# Appendix. The mass tensor of a film of any surface orientation

## Premises and conventions

A conduction-band valley is described by the parabolic dispersion

$$E(\mathbf q)=E_v+\frac{\hbar^2}{2}\,\mathbf q\cdot\mathsf W\mathbf q . \tag{1}$$

Here $\mathbf q$ is the wave vector measured from the valley minimum, $E_v$ is the valley edge, and the inverse-mass tensor $\mathsf W$ is real, symmetric and positive definite. Its inverse $\mathsf M=\mathsf W^{-1}$ is the mass tensor. The film has the unit normal $\mathbf n$ and occupies $0<z<L$, with $z=\mathbf n\cdot\mathbf r$. The in-plane position is $\boldsymbol\rho$, the in-plane part of $\mathbf q$ is $\mathbf k$, and $\mathsf 1$ is the unit tensor. The results hold under three premises.

1. The envelope function obeys the effective-mass equation, which follows from (1) on replacing $\mathbf q$ by $-i\nabla$ and adding the potential energy. The tensor $\mathsf W$ is the same throughout the film.
2. The potential energy $V(z)$ is real, bounded and independent of $\boldsymbol\rho$. The envelope vanishes at both faces of the film.
3. Different valleys are not coupled, and each state is twofold degenerate in spin.

## Problem 1. Separating the normal from the in-plane motion

Write the quadratic form in (1) as a square that contains $q_z$ plus a remainder that depends on $\mathbf k$ alone. Show that the remainder is positive definite, and express it without reference to a choice of in-plane axes.

**Solution.** In an orthonormal frame whose third axis is $\mathbf n$, the tensor has the block form

$$\mathsf W=\begin{pmatrix}\mathsf W_\parallel&\mathbf w\\ \mathbf w^{T}&W_{zz}\end{pmatrix},\qquad W_{zz}=\mathbf n\cdot\mathsf W\mathbf n>0 .$$

The $2\times2$ block $\mathsf W_\parallel$ acts in the plane, and $\mathbf w$ is the in-plane part of the vector $\mathsf W\mathbf n$. The quadratic form is

$$\mathbf q\cdot\mathsf W\mathbf q=\mathbf k\cdot\mathsf W_\parallel\mathbf k+2(\mathbf w\cdot\mathbf k)\,q_z+W_{zz}q_z^2 . \tag{2}$$

Completing the square in $q_z$ gives

$$\mathbf q\cdot\mathsf W\mathbf q=W_{zz}(q_z-q_0)^2+\mathbf k\cdot\mathsf W_{\mathrm f}\mathbf k , \tag{3}$$

with

$$q_0=-\frac{\mathbf w\cdot\mathbf k}{W_{zz}},\qquad \mathsf W_{\mathrm f}=\mathsf W_\parallel-\frac{\mathbf w\mathbf w^{T}}{W_{zz}} . \tag{4}$$

At fixed $\mathbf k$ the energy is lowest at $q_z=q_0$, where the normal velocity $\hbar W_{zz}(q_z-q_0)$ vanishes. For $\mathbf k\neq0$ the remainder $\mathbf k\cdot\mathsf W_{\mathrm f}\mathbf k$ equals the positive form (2) evaluated at the nonzero vector $(\mathbf k,q_0)$. Hence $\mathsf W_{\mathrm f}$ is positive definite.

For a form free of in-plane axes, consider the three-dimensional tensor

$$\widetilde{\mathsf W}=\mathsf W-\frac{(\mathsf W\mathbf n)(\mathsf W\mathbf n)^{T}}{\mathbf n\cdot\mathsf W\mathbf n}.$$

It sends $\mathbf n$ to zero, and its in-plane block is $\mathsf W_{\mathrm f}$. The tensors $\mathsf W_{\mathrm f}$ and $\mathsf W_\parallel$ coincide if and only if $\mathbf w=0$, which means that $\mathsf W\mathbf n$ is parallel to $\mathbf n$, so that the normal is a principal axis of the valley.

## Problem 2. The subbands

Find the subband dispersion for an arbitrary $V(z)$, and identify the mass that sets the confinement energies. Then solve the case $V=0$.

**Solution.** The Hamiltonian is invariant under in-plane translations, so the envelope can be written as $e^{i\mathbf k\cdot\boldsymbol\rho}F(z)$. With $q_z\to-i\,d/dz$ in (2), the function $F$ obeys

$$-\frac{\hbar^2W_{zz}}{2}F''-i\hbar^2(\mathbf w\cdot\mathbf k)F'+\left[\frac{\hbar^2}{2}\mathbf k\cdot\mathsf W_\parallel\mathbf k+V\right]F=(E-E_v)F . \tag{5}$$

The number $q_0$ commutes with $d/dz$, so the rearrangement (3) holds for the operator as well. Put $F=e^{iq_0z}\chi(z)$. Then

$$\left(-i\frac{d}{dz}-q_0\right)^2F=-e^{iq_0z}\chi'' .$$

The phase factor has unit modulus, so $\chi$ vanishes at the faces together with $F$. Equation (5) becomes the eigenvalue problem

$$-\frac{\hbar^2}{2m_z}\chi_j''+V\chi_j=\varepsilon_j\chi_j,\qquad \frac1{m_z}=\mathbf n\cdot\mathsf W\mathbf n , \tag{6}$$

with $\chi_j(0)=\chi_j(L)=0$ and $j=1,2,\dots$, and the total energy is

$$E_j(\mathbf k)=E_v+\varepsilon_j+\frac{\hbar^2}{2}\,\mathbf k\cdot\mathsf W_{\mathrm f}\mathbf k . \tag{7}$$

Neither (6) nor its boundary conditions contain $\mathbf k$. The levels $\varepsilon_j$ and the probability densities $|F|^2=|\chi_j|^2$ are therefore independent of $\mathbf k$. The confinement mass is $m_z$, and the in-plane inverse-mass tensor is $\mathsf W_{\mathrm f}$. This tensor is the same in all subbands of the valley and depends on neither $L$ nor $V(z)$.

For $V=0$ the normalised solutions are

$$\chi_j=\sqrt{\frac2L}\,\sin\frac{j\pi z}{L},\qquad \varepsilon_j=\frac{\hbar^2\pi^2j^2}{2m_zL^2} . \tag{8}$$

The envelope $F$ is then a superposition of the two bulk waves with $q_z=q_0\pm j\pi/L$. By (3) they have equal energies and opposite normal velocities.

## Problem 3. Why the correction survives in a thin film

For $V=0$, treat the cross term of (5), $H'=\hbar(\mathbf w\cdot\mathbf k)\,p_z$ with $p_z=-i\hbar\,d/dz$, as a perturbation. Calculate the shift of the lowest subband to second order, and explain why it does not decrease when the subbands move apart.

**Solution.** The unperturbed states are the sine functions (8). The integral of $\sin(j\pi z/L)\cos(l\pi z/L)$ across the film equals $2jL/[\pi(j^2-l^2)]$ for odd $j+l$ and vanishes for even $j+l$. The nonzero matrix elements are thus

$$\langle j|p_z|l\rangle=-\frac{4i\hbar}{L}\,\frac{jl}{j^2-l^2},\qquad j+l\ \text{odd}. \tag{9}$$

The first-order shift vanishes, and the lowest state couples to the states of even $j$. The energy denominators are $\varepsilon_j-\varepsilon_1=\hbar^2\pi^2W_{zz}(j^2-1)/2L^2$, so second-order perturbation theory gives

$$\delta E=-\sum_{j\ \mathrm{even}}\frac{|\langle j|H'|1\rangle|^2}{\varepsilon_j-\varepsilon_1}=-\frac{\hbar^2(\mathbf w\cdot\mathbf k)^2}{2W_{zz}}\;\frac{64}{\pi^2}\sum_{j\ \mathrm{even}}\frac{j^2}{(j^2-1)^3}.$$

With $A=1/(j-1)$ and $B=1/(j+1)$, the summand has the partial fractions

$$\frac{j^2}{(j^2-1)^3}=\frac{A^3-B^3}{8}+\frac{A^2+B^2}{16}-\frac{A-B}{16}.$$

Summed over even $j$, the differences $A^3-B^3$ and $A-B$ each telescope to 1. The reciprocal squares of the odd integers add up to $\pi^2/8$, so $A^2+B^2$ sums to $\pi^2/4-1$. The whole sum is $\pi^2/64$, and

$$\delta E=-\frac{\hbar^2(\mathbf w\cdot\mathbf k)^2}{2W_{zz}} .$$

This is the contribution of the second term of $\mathsf W_{\mathrm f}$ in (4) to the energy (7). The squared matrix elements and the level spacings both scale as $L^{-2}$, and the thickness cancels from their ratio. The coupling to $j=2$ supplies 96.1 % of the shift. The correction thus acts on the lowest subband whether or not the higher ones are occupied.

## Problem 4. Inverse and determinant of the film tensor

Express $\mathsf W_{\mathrm f}^{-1}$ and $\det\mathsf W_{\mathrm f}$ through the bulk mass tensor $\mathsf M$. Relate the constant-energy contour of a subband to the bulk ellipsoid.

**Solution.** Equation (3) is equivalent to the factorisation

$$\mathsf W=\mathsf T^{T}\begin{pmatrix}\mathsf W_{\mathrm f}&0\\0&W_{zz}\end{pmatrix}\mathsf T,\qquad \mathsf T=\begin{pmatrix}\mathsf 1&0\\ \mathbf w^{T}/W_{zz}&1\end{pmatrix},$$

because $\mathsf T$ maps $(\mathbf k,q_z)$ to $(\mathbf k,q_z-q_0)$. Since $\det\mathsf T=1$, it follows that $\det\mathsf W=W_{zz}\det\mathsf W_{\mathrm f}$, or

$$\det\mathsf W_{\mathrm f}=\frac{m_z}{\det\mathsf M} . \tag{10}$$

Inverting the factorisation gives

$$\mathsf M=\mathsf T^{-1}\begin{pmatrix}\mathsf W_{\mathrm f}^{-1}&0\\0&m_z\end{pmatrix}(\mathsf T^{-1})^{T}.$$

The matrix $\mathsf T^{-1}$ is $\mathsf T$ with the sign of $\mathbf w$ reversed, so its first two rows are $(\mathsf 1,\,0)$. The in-plane block of $\mathsf M$ is therefore

$$\mathsf M_\parallel=\mathsf W_{\mathrm f}^{-1} . \tag{11}$$

The confinement mass comes from the normal element of the inverse-mass tensor, whereas the in-plane masses come from the in-plane block of the mass tensor.

Now take the bulk ellipsoid $\mathbf q\cdot\mathsf W\mathbf q\le2\mathcal E/\hbar^2$ for a kinetic energy $\mathcal E$. By (3), the line through $\mathbf k$ parallel to $\mathbf n$ meets it if and only if $\mathbf k\cdot\mathsf W_{\mathrm f}\mathbf k\le2\mathcal E/\hbar^2$. The subband contour at the in-plane kinetic energy $\mathcal E$ is hence the outline of the ellipsoid projected along $\mathbf n$. The tensor $\mathsf W_\parallel$ describes the section of the ellipsoid at $q_z=0$, which lies within that projection.

## Problem 5. The density-of-states mass

Find the density of states and the equilibrium sheet density of one subband of one valley. Show that a thick film with $V=0$ recovers the bulk density of states for every orientation.

**Solution.** Let $m_1$ and $m_2$ be the eigenvalues of $\mathsf M_\parallel$. The states with in-plane kinetic energy below $\mathcal E$ fill an ellipse with the semi-axes $\sqrt{2m_1\mathcal E}/\hbar$ and $\sqrt{2m_2\mathcal E}/\hbar$, whose area is $2\pi\sqrt{m_1m_2}\,\mathcal E/\hbar^2$. With spin, there are $2/(2\pi)^2$ states per unit film area and unit area of the $\mathbf k$ plane. Differentiating their number with respect to $\mathcal E$ and using (10) gives the constant density of states

$$D=\frac{m_d}{\pi\hbar^2},\qquad m_d=\sqrt{m_1m_2}=\sqrt{\frac{\det\mathsf M}{m_z}} . \tag{12}$$

Integration over the Fermi–Dirac distribution at the temperature $T$ and chemical potential $\mu$ yields the sheet density of subband $j$,

$$N_j=\frac{m_dk_BT}{\pi\hbar^2}\,\ln\!\left[1+\exp\frac{\mu-E_v-\varepsilon_j}{k_BT}\right]. \tag{13}$$

According to (8), the number of subbands with $\varepsilon_j\le\mathcal E$ is the integer part of $L\sqrt{2m_z\mathcal E}/\pi\hbar$. Each contributes $D$, so for $L\to\infty$ the density of states per unit volume at the energy $E_v+\mathcal E$ tends to

$$\frac{m_d\sqrt{2m_z\mathcal E}}{\pi^2\hbar^3}=\frac{\sqrt{2\mathcal E\det\mathsf M}}{\pi^2\hbar^3}.$$

The normal has dropped out. In the bulk, the ellipsoid has the volume $(4\pi/3)(2\mathcal E/\hbar^2)^{3/2}\sqrt{\det\mathsf M}$. Multiplying by $2/(2\pi)^3$ and differentiating with respect to $\mathcal E$ gives the same expression.

## Problem 6. A valley with an axis of revolution

A valley has the longitudinal mass $m_l$ along the unit vector $\mathbf a$ and the transverse mass $m_t$ perpendicular to it. Find all film masses as functions of the angle $\theta$ between $\mathbf a$ and $\mathbf n$. By what factor does $m_2$ differ from the value obtained by dropping the cross term?

**Solution.** The bulk tensors are

$$\mathsf W=\frac{\mathsf 1}{m_t}-\beta\,\mathbf a\mathbf a^{T},\qquad \mathsf M=m_t\mathsf 1+(m_l-m_t)\,\mathbf a\mathbf a^{T},\qquad \beta=\frac1{m_t}-\frac1{m_l}.$$

They do not depend on the sign of $\mathbf a$, so take $0\le\theta\le\pi/2$. Choose the in-plane unit vector $\mathbf e_2$ such that $\mathbf a=\sin\theta\,\mathbf e_2+\cos\theta\,\mathbf n$, and put $\mathbf e_1=\mathbf e_2\times\mathbf n$. In this frame $\mathsf W_\parallel$ is diagonal, with $W_{11}=1/m_t$ and $W_{22}=1/m_t-\beta\sin^2\theta$, and

$$W_{zz}=\frac1{m_t}-\beta\cos^2\theta,\qquad \mathbf w=-\beta\sin\theta\cos\theta\;\mathbf e_2 .$$

The correction in (4) therefore acts along $\mathbf e_2$, where

$$\frac1{m_2}=\frac{W_{22}W_{zz}-|\mathbf w|^2}{W_{zz}}=m_z\left(\frac1{m_t^2}-\frac{\beta}{m_t}\right)=\frac{m_z}{m_lm_t}.$$

The film masses are

$$\frac1{m_z}=\frac{\cos^2\theta}{m_l}+\frac{\sin^2\theta}{m_t},\qquad m_1=m_t,\qquad m_2=m_t\cos^2\theta+m_l\sin^2\theta . \tag{14}$$

Reading off the in-plane block of $\mathsf M$, as (11) prescribes, gives the same $m_1$ and $m_2$. With $\det\mathsf M=m_lm_t^2$, equation (12) becomes

$$m_d=\sqrt{\frac{m_lm_t^2}{m_z}} . \tag{15}$$

A change of orientation that raises the confinement mass thus lowers the density of states of each subband.

Dropping the cross term would replace $m_2$ by $1/W_{22}$. The ratio of the two is

$$m_2W_{22}=m_lm_tW_{zz}W_{22}=1+m_lm_t|\mathbf w|^2=1+\frac{(m_l-m_t)^2}{4m_lm_t}\sin^22\theta . \tag{16}$$

For $m_l\ne m_t$ this ratio equals 1 at $\theta=0$ and $\theta=\pi/2$, and it is largest at $\theta=\pi/4$.

## Problem 7. Six Δ valleys on a (111) surface

Model a silicon-rich SiGe film as a uniform cubic crystal with six equivalent Δ valleys, one pair on each cube axis, each valley having its cube axis as the axis of revolution. Take $m_l>m_t$. Let the film carry an isotropic in-plane strain $u_\parallel$ and a normal strain $u_\perp$. Assume that the strain tensor $\mathsf u$ leaves the valley shapes unchanged and shifts the edges by

$$\delta E_v=\Xi_d\operatorname{tr}\mathsf u+\Xi_u\,\mathbf a\cdot\mathsf u\,\mathbf a ,$$

where $\Xi_d$ and $\Xi_u$ are deformation potentials. Find the film tensors and the valley degeneracy for a (111) surface, and compare the masses with those for (001) and (110).

**Solution.** For a valley on a cube axis, $\cos\theta$ is the modulus of the component of $\mathbf n$ along that axis. Equations (14) and (15) give the following masses, with $m_1=m_t$ in every row.

| Surface | Valleys | $\cos^2\theta$ | $m_z$ | $m_2$ | $m_d$ |
|---|---|---|---|---|---|
| (001) | 2 | 1 | $m_l$ | $m_t$ | $m_t$ |
| (001) | 4 | 0 | $m_t$ | $m_l$ | $\sqrt{m_lm_t}$ |
| (110) | 4 | 1/2 | $2m_lm_t/(m_l+m_t)$ | $(m_l+m_t)/2$ | $\sqrt{m_t(m_l+m_t)/2}$ |
| (110) | 2 | 0 | $m_t$ | $m_l$ | $\sqrt{m_lm_t}$ |
| (111) | 6 | 1/3 | $3m_lm_t/(2m_l+m_t)$ | $(2m_l+m_t)/3$ | $\sqrt{m_t(2m_l+m_t)/3}$ |

Since $m_z$ is strictly monotonic in $\cos^2\theta$, all six valleys share one confinement mass if and only if the three squared components of $\mathbf n$ are equal. This condition selects the surfaces of the {111} family.

The strain tensor is $\mathsf u=u_\parallel(\mathsf 1-\mathbf n\mathbf n^{T})+u_\perp\mathbf n\mathbf n^{T}$, so that $\mathbf a\cdot\mathsf u\,\mathbf a=u_\parallel\sin^2\theta+u_\perp\cos^2\theta$. On (111) every valley is shifted by the same amount,

$$\delta E_v=\left(\Xi_d+\tfrac13\Xi_u\right)(2u_\parallel+u_\perp),$$

which is absorbed into $E_v$ from here on. The six valleys then have the same edge and obey the same equation (6). Each level $\varepsilon_j$ is sixfold degenerate in the valley index for any $V(z)$.

The pairs differ in the direction of their in-plane axes. With $\mathbf n=(1,1,1)/\sqrt3$, the heavy axis $\mathbf e_2$ lies along $\mathbf a-\mathbf n\cos\theta$. Define the film axes $x$ along $[0\bar11]$ and $y$ along $[2\bar1\bar1]$, and let $\varphi$ be the angle from $x$ to $\mathbf e_1$, counted towards $y$.

| Valley axis | Light axis $\mathbf e_1$ | Heavy axis $\mathbf e_2$ | $\varphi$ |
|---|---|---|---|
| $[100]$ | $[0\bar11]$ | $[2\bar1\bar1]$ | 0 |
| $[010]$ | $[10\bar1]$ | $[\bar12\bar1]$ | $2\pi/3$ |
| $[001]$ | $[\bar110]$ | $[\bar1\bar12]$ | $4\pi/3$ |

Inserting $\mathbf e_1=(\cos\varphi,\sin\varphi)$ and $\mathbf e_2=(-\sin\varphi,\cos\varphi)$ into $\mathsf W_{\mathrm f}=\mathbf e_1\mathbf e_1^{T}/m_1+\mathbf e_2\mathbf e_2^{T}/m_2$ gives

$$\mathsf W_{\mathrm f}=\frac{1}{m_t(2m_l+m_t)}\left[(m_l+2m_t)\,\mathsf 1+(m_l-m_t)\begin{pmatrix}\cos2\varphi&\sin2\varphi\\ \sin2\varphi&-\cos2\varphi\end{pmatrix}\right]. \tag{17}$$

## Problem 8. The conduction mass of the (111) film

Assume that the subband occupations obey the linearised Boltzmann equation with one constant relaxation time $\tau$, and that $\hbar/\tau$ is small compared with the subband spacings. Find the sheet conductivity at the total sheet density $N_s$. Compare the resulting mass with that of the bulk crystal with six equally occupied valleys.

**Solution.** By (7) the in-plane velocity is $\mathbf v=\hbar\mathsf W_{\mathrm f}\mathbf k$. With the elementary charge $e$ and the equilibrium distribution $f$, one subband of one valley contributes

$$\boldsymbol\sigma_j=e^2\tau\int\frac{2\,d^2k}{(2\pi)^2}\,\mathbf v\mathbf v^{T}\left(-\frac{\partial f}{\partial E}\right)=e^2\tau N_j\mathsf W_{\mathrm f}.$$

The second form follows from $\mathbf v\,\partial f/\partial E=\nabla_{\mathbf k}f/\hbar$ and an integration by parts. The six valleys have equal levels and equal $m_d$, so by (13) each holds $N_s/6$. The sums of $\cos2\varphi$ and of $\sin2\varphi$ over the three angles vanish, which removes the second term of (17). Hence

$$\boldsymbol\sigma=\frac{e^2\tau N_s}{m_c}\,\mathsf 1,\qquad m_c=\frac{2m_1m_2}{m_1+m_2}=\frac{m_t(2m_l+m_t)}{m_l+2m_t}. \tag{18}$$

The conductivity is independent of the channel direction in the (111) plane, although each valley is anisotropic.

In the bulk, the same integration by parts leads to the average of $\mathsf W$ over the six valleys. This average is $\tfrac13(1/m_l+2/m_t)\,\mathsf 1$, so the bulk conduction mass equals the confinement mass $m_z$ of the (111) film. It follows that $\operatorname{tr}\mathsf W=3/m_z$ and $\operatorname{tr}\mathsf W_\parallel=2/m_z$. On (111), $|\mathbf w|^2=2\beta^2/9$, and half the trace of (4) is

$$\frac1{m_c}=\frac1{m_z}-\frac{\beta^2m_z}{9}. \tag{19}$$

For unequal $m_l$ and $m_t$ the film therefore has a larger conduction mass than the bulk. The whole difference comes from the term $\mathbf w\mathbf w^{T}/W_{zz}$.

## Problem 9. A model SiGe film on (111)

Give the model of Problem 7 the assumed masses $m_l$ = 0.9 $m_e$ and $m_t$ = 0.2 $m_e$, where $m_e$ is the free-electron mass, and assume the flat potential $V=0$. The film is 5 nm thick and holds 2.0 × 10¹² electrons per cm² at 300 K. All numbers below are those of this model.

(a) Evaluate the film masses, with and without the cross term.

(b) Check the heavy in-plane mass by solving (5) directly, for $\mathbf k$ along $\mathbf e_2$ with a magnitude of 0.5 nm⁻¹.

(c) Find the subband energies, the density of states and the chemical potential.

**Solution.** (a) Equations (14), (15) and (18) with $\cos^2\theta=1/3$ give the middle column below. The last column results when $\mathsf W_\parallel$ is used in place of $\mathsf W_{\mathrm f}$.

| Mass in units of $m_e$ | Film tensor | Cross term dropped |
|---|---|---|
| Confinement, $m_z$ | 0.270 | 0.270 |
| Light in-plane, $m_1$ | 0.200 | 0.200 |
| Heavy in-plane, $m_2$ | 0.667 | 0.415 |
| Density of states, $m_d$ | 0.365 | 0.288 |
| Conduction, $m_c$ | 0.308 | 0.270 |

The two values of $m_2$ differ by the factor 1.60, as given by (16). Dropping the cross term would lower the density of states by 21 %. At fixed $\tau$ and $N_s$ it would raise the conductivity by 14 %.

The curve of the heavy mass $m_2$ lies above that of $1/W_{22}$, its value without the cross term, at every angle $\theta$ except the two ends, where the normal is a principal axis of the valley. The plot follows these masses for $m_l$ = 0.9 $m_e$ and $m_t$ = 0.2 $m_e$, together with the confinement mass $m_z$, which falls with $\theta$, and the density-of-states mass $m_d$, which rises. The (111) film of the table corresponds to $\theta$ = 54.7°.

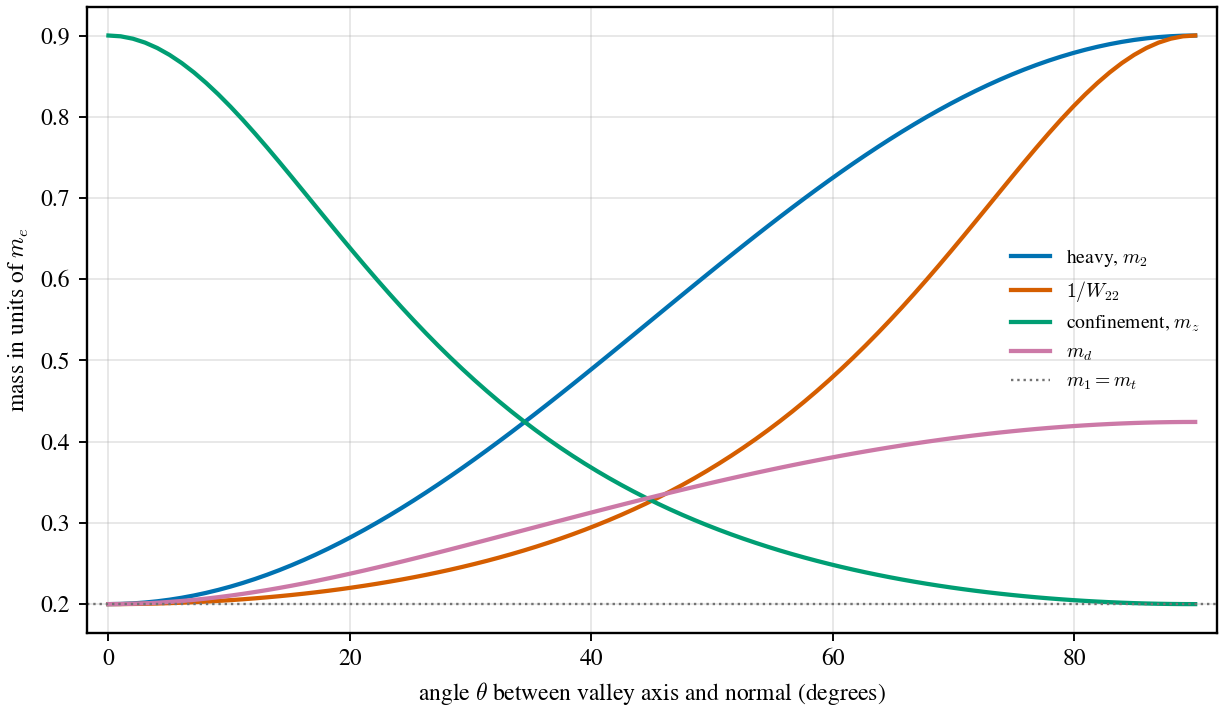

(b) In the basis of the sine functions (8), the operator in (5) has the diagonal elements $\varepsilon_j+\hbar^2k^2W_{22}/2$. Its off-diagonal elements are $\hbar(\mathbf w\cdot\mathbf k)\langle j|p_z|l\rangle$, with the matrix elements (9) and $\mathbf w\cdot\mathbf k=-\sqrt2\,\beta k/3$. Diagonalising this matrix for the first thirty functions puts the lowest eigenvalue 14.3 meV above $\varepsilon_1$. Equation (7) gives $\hbar^2k^2/2m_2$ = 14.3 meV for the same quantity. The diagonal element alone would give 22.9 meV.

(c) By (8), the two lowest subbands lie at $\varepsilon_1$ = 55.7 meV and $\varepsilon_2$ = 223 meV above the strained valley edge. Each sixfold level adds $6m_d/\pi\hbar^2$ = 9.15 × 10¹⁴ cm⁻² eV⁻¹ to the density of states.

Put $\eta=(\mu-E_v-\varepsilon_1)/k_BT$ and $b=\varepsilon_1/k_BT$. Summing (13) over valleys and subbands gives

$$\frac{N_s}{N_0}=\sum_{j\ge1}\ln\!\left[1+e^{\eta-(j^2-1)b}\right],\qquad N_0=\frac{6m_dk_BT}{\pi\hbar^2}.$$

Here $b$ = 2.15 and $N_0$ = 2.37 × 10¹³ cm⁻². The right side increases monotonically with $\eta$, so the root is unique. Keeping three subbands gives $\eta$ = −2.43. Because $\ln(1+x)\le x$ and $j^2-1\ge15+9(j-4)$ for integers $j\ge4$, the omitted terms add up to at most $e^{\eta-15b}/(1-e^{-9b})$, which is a fraction 9.5 × 10⁻¹⁵ of $N_s/N_0$.

The chemical potential thus lies 62.8 meV below the lowest subband edge, and that level holds 99.8 % of the electrons, shared equally among the six valleys. In the model (111) film these electrons are confined with the mass 0.270 $m_e$. In each valley they move with the mass 0.200 $m_e$ along a $\langle110\rangle$ direction and 0.667 $m_e$ along the perpendicular in-plane $\langle112\rangle$ direction, and their density-of-states mass per valley is 0.365 $m_e$.